# Can you drop the gauge term?

Hi Nilufar,

Yes, if your two slow electrons have opposite momenta, their paths barely bend and you only need the final deflection. No, if your code follows them through the encounter.

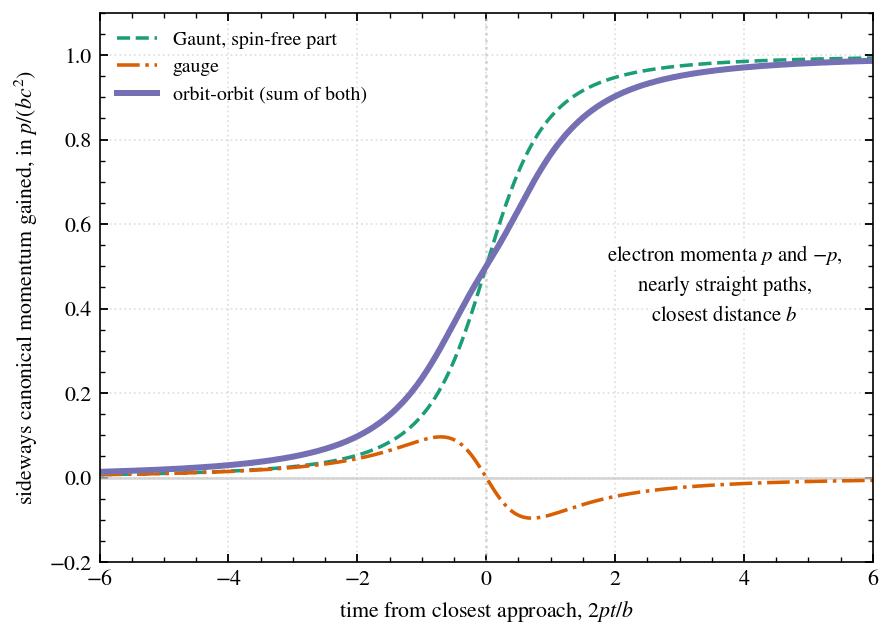

The curves show only the first-order magnetic correction, without the much larger Coulomb push. Here $p$ is each electron's momentum, $b$ the closest distance and $c$ the speed of light, in atomic units.

A distant detector measures **height**: the level where a curve flattens out on the right. Out there, canonical momentum is just mass times velocity, so dividing by $p$ gives the small deflection angle. The dashed Gaunt curve and the thick full curve are heading for the same level, so the detector can't tell them apart.

A code that steps canonical momentum forward needs the **slope**. This isn't the force: close in, canonical momentum also includes a part set by the other electron's motion. Lay a ruler along each curve at time 0 and extend it up to 1.0. The dashed curve's tangent gets there at about time 1, the thick curve's at about 2. How do their slopes compare?

The orange curve links the two results. Its steep fall through time 0 slows the gain there, yet it starts and ends near zero, so the total survives.

Best,
Tomasi